Dear colleague,

A retardance that grows linearly across the pupil gives the two polarisations opposite phase tilts, and a phase tilt displaces an image. The lens therefore prints two copies of the pattern side by side. Below I derive their separation and the contrast that remains when both copies expose the resist.

## Premises and conventions

All lengths are measured on the image side, in air. The vacuum wavelength is $\lambda$ and the numerical aperture is $NA$. The pupil coordinates $(\xi,\eta)$ are direction cosines divided by $NA$, so the pupil edge is the circle $\xi^2+\eta^2=1$. Time enters as $e^{-i\omega t}$, and the plane wave from pupil point $(\xi,\eta)$ has the form $e^{i2\pi NA(\xi x+\eta y)/\lambda}$ in the image plane.

The premises are these.

1. **Low aperture.** Light that is $x$-polarised in the pupil stays $x$-polarised at the image, and likewise for $y$. Each component is imaged as a scalar field.
2. **Pure retardance.** The lens does not mix $x$ and $y$, and it transmits both equally. Their pupil phases $\phi_x$ and $\phi_y$ differ by
$$\phi_x-\phi_y=2\pi r\,\xi .$$
The retardance is thus $+r$ waves at the edge $\xi=1$ and $-r$ waves at $\xi=-1$, with $r\ge 0$.
3. **Thin mask.** The mask acts identically on both polarisations.
4. **Unpolarised source.** Each source point sends equal mean power into $x$ and $y$, without correlation between them. Different source points are mutually incoherent.
5. **Exposure.** The recorded intensity is proportional to the time average of $|E_x|^2+|E_y|^2$.

## Step 1: a phase tilt displaces the field

Let $\phi_c=(\phi_x+\phi_y)/2$ be the mean phase. Adding and subtracting half of the difference gives
$$\phi_x=\phi_c+\pi r\xi,\qquad \phi_y=\phi_c-\pi r\xi .$$
This division holds however the lens distributes the phase between the two polarisations, because any common part is contained in $\phi_c$.

Take one source point. Let $A(\xi,\eta)$ be the pupil amplitude it produces, including the mask spectrum, the pupil boundary and $e^{i\phi_c}$. Without retardance, the image field is
$$U_0(x,y)=\iint A(\xi,\eta)\,e^{i2\pi NA(\xi x+\eta y)/\lambda}\,d\xi\,d\eta .$$
For the $x$-polarised field the integrand has the additional factor $e^{i\pi r\xi}$. The two exponents linear in $\xi$ combine as
$$\pi r\xi+\frac{2\pi NA}{\lambda}\xi x=\frac{2\pi NA}{\lambda}\,\xi\left(x+\frac{r\lambda}{2NA}\right).$$
The integral is therefore the original one, evaluated at a displaced position:
$$U_x(x,y)=U_0\!\left(x+\frac{r\lambda}{2NA},\,y\right).$$
Changing the sign of $r$ gives
$$U_y(x,y)=U_0\!\left(x-\frac{r\lambda}{2NA},\,y\right).$$

A feature of $U_0$ at $x=x_0$ appears at $x_0-r\lambda/(2NA)$ in $x$ polarisation and at $x_0+r\lambda/(2NA)$ in $y$ polarisation. The separation is
$$\boxed{\,s=\frac{r\lambda}{NA}\,}$$

## Step 2: an extended source changes nothing in the displacement

The position of the source point enters through $A$, while the displacement contains $r$, $\lambda$ and $NA$. Every source point thus gives the same displacement. Let $I_0(x,y)$ be the sum of $|U_0|^2$ over the source, weighted by source brightness and with all power in one polarisation. Summing the displaced intensities with the same weights gives $I_0(x+s/2,y)$ for $x$ and $I_0(x-s/2,y)$ for $y$.

With half of the power in each polarisation, the recorded image is
$$I(x,y)=\tfrac12 I_0\!\left(x+\tfrac{s}{2},y\right)+\tfrac12 I_0\!\left(x-\tfrac{s}{2},y\right).$$
There is no interference term between the copies, since premise 5 adds the squares of perpendicular components.

## Step 3: contrast of a sinusoidal image

Now let the undisturbed image be sinusoidal along $x$, with pitch $p$, mean $B$ and contrast $m$:
$$I_0(x)=B\left[1+m\cos\frac{2\pi x}{p}\right],\qquad 0<m\le 1 .$$
Define the angle
$$u=\frac{\pi s}{p}=\frac{\pi r\lambda}{NA\,p}.$$
A displacement by $s/2$ changes the argument of the cosine by $2\pi(s/2)/p=u$. The mixture is
$$I(x)=B\left\{1+\frac m2\left[\cos\left(\frac{2\pi x}{p}+u\right)+\cos\left(\frac{2\pi x}{p}-u\right)\right]\right\}.$$
The sum rule $\cos(\alpha+u)+\cos(\alpha-u)=2\cos\alpha\cos u$ reduces this to
$$I(x)=B\left[1+m\cos u\,\cos\frac{2\pi x}{p}\right].$$

The pitch and mean are unchanged, and the modulation is multiplied by
$$\boxed{\,\cos u=\cos\!\left(\frac{\pi r\lambda}{NA\,p}\right)}$$

With contrast defined as $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$, the result is $m|\cos u|$. For $0\le u\le\pi/2$ the modulus can be dropped. At $u=\pi/2$ the copies are half a pitch apart and the modulation vanishes. Just beyond that point $\cos u$ is negative, so bright and dark lines exchange places.

The relative contrast loss in the first range is
$$1-\cos u=2\sin^2\frac u2\le\frac{u^2}{2},$$
where the bound follows from $|\sin(u/2)|\le u/2$. If you can allow a relative loss $\varepsilon$ between 0 and 1, solving $1-\cos u\le\varepsilon$ in this range gives the tolerance
$$r\le\frac{NA\,p}{\pi\lambda}\arccos(1-\varepsilon).$$

## Step 4: the same result from two diffraction orders

The diffraction orders of a grating of pitch $p$ are spaced in the pupil by
$$q=\frac{\lambda}{NA\,p}.$$
Consider an ideal dipole source with points at $\xi=\pm q/2$, $\eta=0$. If $q/2<1<3q/2$, each source point sends two orders through the pupil, at $\xi=+q/2$ and $\xi=-q/2$. One is the zeroth order, with amplitude $a_0$, and the other is a first order, with amplitude $a_1$. Let the mask be symmetric, with both amplitudes real and positive, and let $\phi_c$ be equal at the two pupil points.

For the source point at $+q/2$, the field without retardance is
$$U_0=a_0e^{i\pi x/p}+a_1e^{-i\pi x/p},$$
because $2\pi NA(q/2)x/\lambda=\pi x/p$. Its intensity is
$$|U_0|^2=a_0^2+a_1^2+2a_0a_1\cos\frac{2\pi x}{p}.$$
The other source point exchanges $a_0$ and $a_1$, which leaves this intensity unchanged. The dipole image is thus sinusoidal, with $m=2a_0a_1/(a_0^2+a_1^2)$.

In $x$ polarisation the two orders acquire phases $+\pi rq/2$ and $-\pi rq/2$. Their difference moves the fringe phase by $+\pi rq=+u$. In $y$ polarisation the fringe phase moves by $-u$. These are the two displaced cosines of Step 3.

## Step 5: unequal copies and the low-aperture premise

The dipole image also lets us test premise 1. First suppose that the $x$ and $y$ copies contribute modulations $a$ and $b$ to the total, both relative to the total mean. Then
$$I(x)=B\left[1+\operatorname{Re}\left(M e^{i2\pi x/p}\right)\right],\qquad M=a e^{iu}+b e^{-iu}.$$
The contrast is $|M|$, and
$$|M|^2=a^2+b^2+2ab\cos 2u=(a+b)^2-4ab\sin^2u .$$

Now replace premise 1 by the vector picture in which the lens turns the field together with the ray. The two beams travel at angles $\pm\theta$ to the axis in the $xz$ plane, with
$$\sin\theta=\frac{NA\,q}{2}=\frac{\lambda}{2p}.$$
Light that was $x$-polarised in the pupil arrives with the unit vectors $(\cos\theta,0,\mp\sin\theta)$. Their scalar product is $\cos^2\theta-\sin^2\theta=\cos2\theta$, which multiplies the interference term. The $y$-polarised fields of the two beams are parallel and keep their full interference term. I take equal power in both polarisations and record $|\mathbf E|^2$, including the $z$ component. The two polarisations remain perpendicular, so their intensities add. Hence
$$a=\frac m2\cos2\theta,\qquad b=\frac m2,\qquad a+b=m\cos^2\theta .$$

Because $1+\cos2\theta=2\cos^2\theta$,
$$\frac{4ab}{(a+b)^2}=\frac{4\cos2\theta}{(1+\cos2\theta)^2}=\frac{\cos^2\theta-\sin^2\theta}{\cos^4\theta}=(1-\tan^2\theta)(1+\tan^2\theta)=1-\tan^4\theta .$$
The contrast in the vector picture is therefore
$$|M|=m\cos^2\theta\,\sqrt{1-(1-\tan^4\theta)\sin^2u}.$$

The two effects separate clearly. The factor $\cos^2\theta$ is present without any retardance. The square root is the factor due to retardance, and it becomes $|\cos u|$ when $\tan^4\theta$ is set to zero. Under the square root, the low-aperture formula thus needs a correction of fourth order in $\tan\theta$, while the separate factor $\cos^2\theta$ changes the contrast at second order.

## Two consequences for a measurement

**Polarised illumination.** Return to low aperture and illuminate with linearly polarised light at angle $\alpha$ to the $x$ axis. The power fractions are $\cos^2\alpha$ and $\sin^2\alpha$, so $a=m\cos^2\alpha$ and $b=m\sin^2\alpha$. The formula for $|M|$ gives
$$|M|=m\sqrt{1-\sin^2(2\alpha)\sin^2u}.$$
At $\alpha=0$ or $\alpha=\pi/2$ a single copy remains, with its full contrast $m$. Comparing the line positions in these two exposures gives $s$ directly, provided that $s$ is smaller than $p/2$, so that the fringe can be assigned. At $\alpha=\pi/4$ the contrast equals that of unpolarised light.

**Direction of the tilt.** Suppose that the retardance grows along a direction at angle $\psi$ to the $\xi$ axis, as $r(\xi\cos\psi+\eta\sin\psi)$. Step 1, applied to both coordinates, gives a separation vector $s(\cos\psi,\sin\psi)$. Lines parallel to $y$ are unchanged by displacement along $y$, so $s$ is replaced by $s\cos\psi$ in $u$. Lines perpendicular to the tilt direction therefore show the full splitting, and lines parallel to it show none.

## Numerical illustration

Take a KrF lens with $NA$ = 0.50, a retardance tilt of $r$ = 0.03 wave and a pitch of 400 nm. I use an assumed wavelength of 248 nm and the ideal dipole of Step 4, also an assumption of the model. The tilt is along $\xi$ and the lines are parallel to $y$.

The order spacing is $q$ = 1.24. The two orders lie at $\xi$ = ±0.620, inside the pupil, and the next ones lie at ±1.86, outside it. The image is thus sinusoidal, as Step 3 requires.

| Quantity | Value |
|---|---|
| Separation $s=r\lambda/NA$ | 14.9 nm |
| Displacement of each copy, $s/2$ | 7.44 nm |
| Angle $u=\pi s/p$ | 0.117 rad |
| Contrast factor $\cos u$ | 0.99318 |
| Relative contrast loss $1-\cos u$ | 0.682 % |
| Tilt at which the modulation first vanishes, $NA\,p/(2\lambda)$ | 0.403 wave |

For the vector picture of Step 5, $\sin\theta$ = 0.310 and $\tan^4\theta$ = 0.0113. The retardance factor becomes 0.99326, a relative loss of 0.674 %. The separate factor $\cos^2\theta$ is 0.904. In this model, then, the copies stand 14.9 nm apart, while their splitting removes less than one percent of the contrast. The separation is 3.72 % of the pitch, while the relative contrast loss at low aperture is 0.682 %.

The low-aperture contrast factor falls to zero at a tilt of 0.403 wave, whereas the retardance factor of the vector picture stops at a minimum of 0.106. Both are plotted against $r$ for the dipole image, with $\lambda$ = 248 nm, $NA$ = 0.50 and $p$ = 400 nm held fixed, and the separate factor $\cos^2\theta$ is left out. At the marked tilt of the example the two curves practically coincide, close to full contrast.

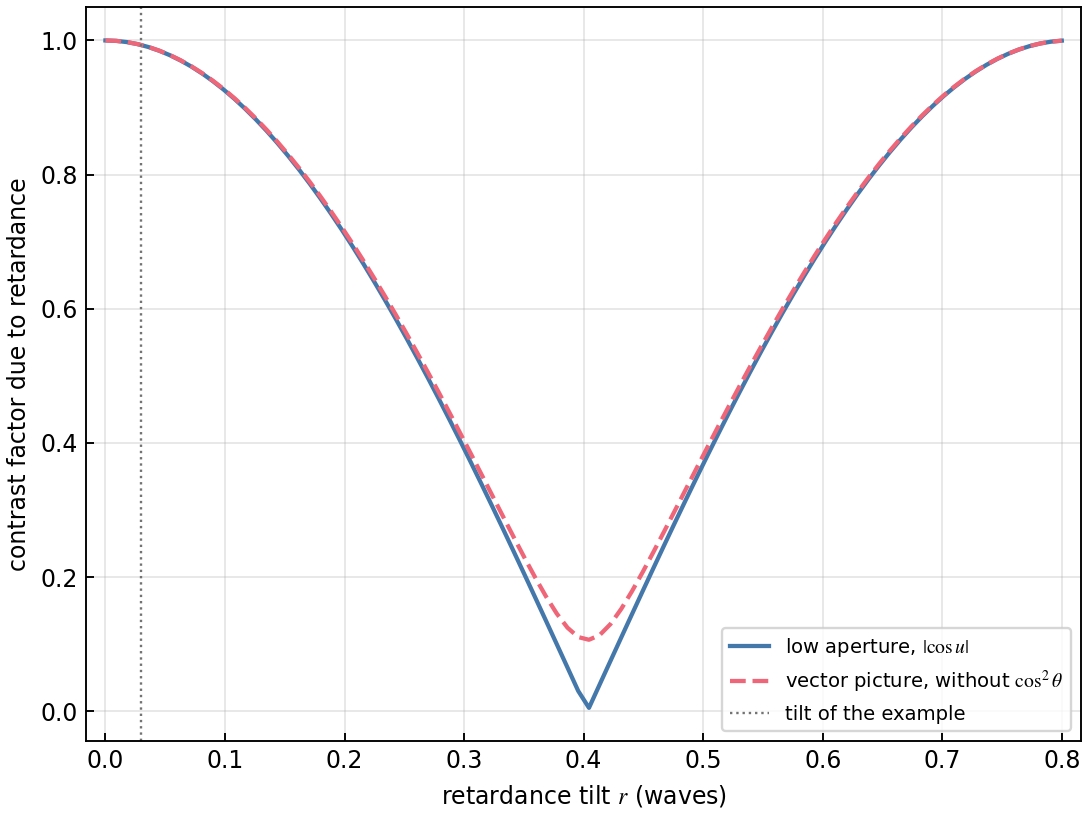

